Epitaxial thickness limit from mound steepening: a one-mode model

Conventions

Height h is counted in atomic layers from the mean surface, lateral position x in surface-site spacings. F is the flux in layers per second, t the time, Θ = Ft the deposited thickness in layers, m = ∂h/∂x the slope. The surface is one-dimensional and noise-free.

Premise: adatoms attach to the ascending step alone, and none nucleate islands on the terraces. A terrace of width 1/m then gives a mean uphill displacement ½/m, so J = ½F/m. With linear smoothing K,

∂h/∂t = −∂/∂x [ ½F/m + K ∂³h/∂x³ ].

The pole at m = 0 is read as the limit δ → 0 of J = Fm/[2(m² + δ²)]. This current has no zero at finite slope, hence no selected slope.

One mode

Take h = A(t) cos qx. Multiply the equation by h, average over a period and integrate by parts:

⟨mJ⟩ = (F/2)[1 − δ/√(δ² + A²q²)] → F/2,
⟨h(−K ∂⁴h/∂x⁴)⟩ = −Kq⁴A²/2.

Since ⟨h ∂h/∂t⟩ = (1/4) d(A²)/dt,

d(A²)/dt = 2(F − Kq⁴A²).

Starting flat, the peak slope p = Aq obeys

p² = [F/(Kq²)] (1 − e^(−z)), z = 2q⁴Kt.

At fixed q the slope saturates at √(F/K)/q. Mounds of wavelength λ ≤ 2πm_c√(K/F) therefore never reach a critical slope m_c. Continued steepening needs wider mounds.

Envelope over mound widths

Let each q evolve separately and ask which has the steepest flank at thickness Θ. Eliminating q through q² = √(½z/(Kt)) gives

p² = √(2ΘF/K) g(z), g(z) = (1 − e^(−z))/√z.

g vanishes at z → 0 and z → ∞. Its maximum satisfies e^z = 1 + 2z, whose one positive root is

z* = −1/2 − W₋₁(−1/(2√e)) = 1.2564,

with W₋₁ the lower real Lambert branch. There g² = 4z*/(1 + 2z*)², so

p_max = (FΘ/(CK))^(1/4), C = (1 + 2z*)²/(8z*) = 1.228.

Let epitaxy break down when the peak slope reaches m_c. The earliest breakdown over all widths is

Θ_epi = C m_c⁴ K/F,

at the wavelength λ* = 2πm_c √[K(1 + 2z*)/(2z*F)].

Numbers

Take a model semiconductor surface with the (001) geometry of the diamond lattice. For cubic constant a, the site spacing is a/√2 and the layer spacing a/4, so a facet inclined by θ has m_c = 2√2 tan θ. A facet reading θ = 11° is prescribed as the breakdown slope, giving m_c = 0.550 layers per site.

Let K = K₀ exp(−E/k_BT), with assumed K₀ = 10¹³ s⁻¹ (site spacing as length unit), assumed E = 1.0 eV and assumed layer spacing 0.14 nm. K₀ and E do not depend on F. The flux is 0.1 layers per second.

T = 450 K: K = 63.2 s⁻¹; Θ_epi = 70.9 layers = 9.92 nm; λ* = 103 sites.
T = 500 K: K = 833 s⁻¹; Θ_epi = 934 layers = 131 nm; λ* = 373 sites.

The thickness ratio is 13.2. At fixed F and m_c, ln Θ_epi is linear in 1/T with slope −E/k_B: the activation energy of the thickness is that of K. Doubling F halves Θ_epi; doubling m_c multiplies it by 16.

The plot below shows the peak slope against thickness for three fixed mound wavelengths, with the envelope over all widths, at T = 450 K and F = 0.1 layers per second. The mode λ* touches the envelope where it crosses m_c, at Θ_epi. Mounds half as wide saturate below m_c, and mounds twice as wide reach it only at a larger thickness.

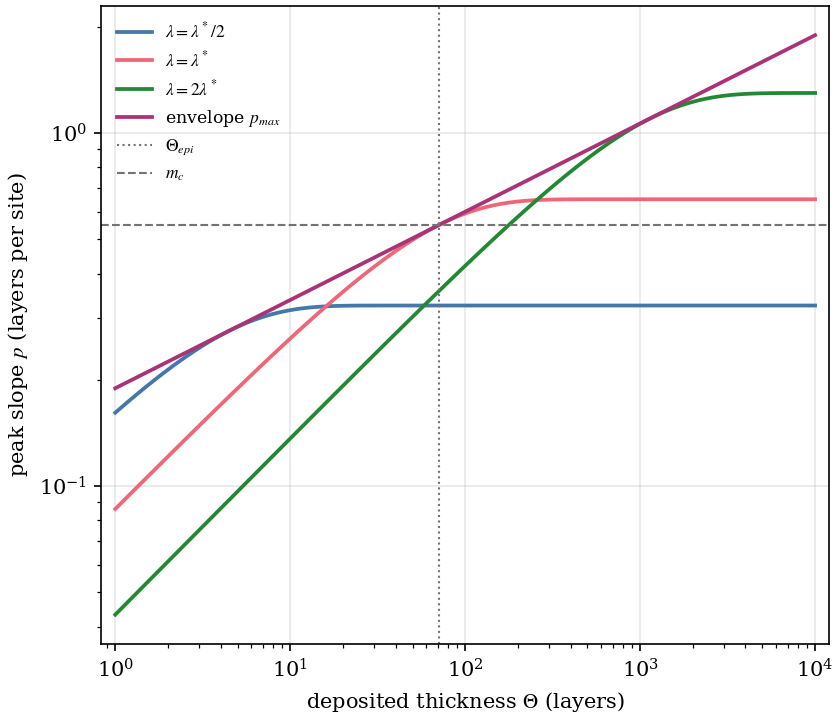

Comparison with the general statement

The full equation is unchanged under x → bx, t → b⁴t, m → bm. If its mounds coarsen self-similarly from t = 0, slopes therefore grow as (FΘ/K)^(1/4) and

Θ_epi ∼ m_c⁴ K/F.

The one-mode envelope has the same powers of m_c, K and F, with its prefactor fixed.

The prefactors can be compared through the rms slope s. Average over a long period containing many mounds. Self-similarity gives ⟨h²⟩ = yFt with constant y. Because ⟨mJ⟩ ≤ F/2,

yF = d⟨h²⟩/dt ≤ F − 2⟨K(∂²h/∂x²)²⟩.

Integration by parts gives s² = −⟨h ∂²h/∂x²⟩. The Cauchy–Schwarz inequality then yields

s⁴ ≤ ⟨h²⟩⟨(∂²h/∂x²)²⟩ ≤ ½y(1 − y)FΘ/K ≤ FΘ/(BK),

where 1/B is the maximum of ½y(1 − y), reached at y = ½, so B = 8.

Hence s = m_c requires Θ ≥ B m_c⁴K/F. For one mode s = p/√2, so the same rms criterion gives 4C m_c⁴K/F, with 4C = 4.91. The envelope lies below the self-similar bound without contradiction: its points belong to separate histories of different q, not to one coarsening surface. Both descriptions give the fourth-power law; the numerical prefactor depends on the mound history and on the slope criterion.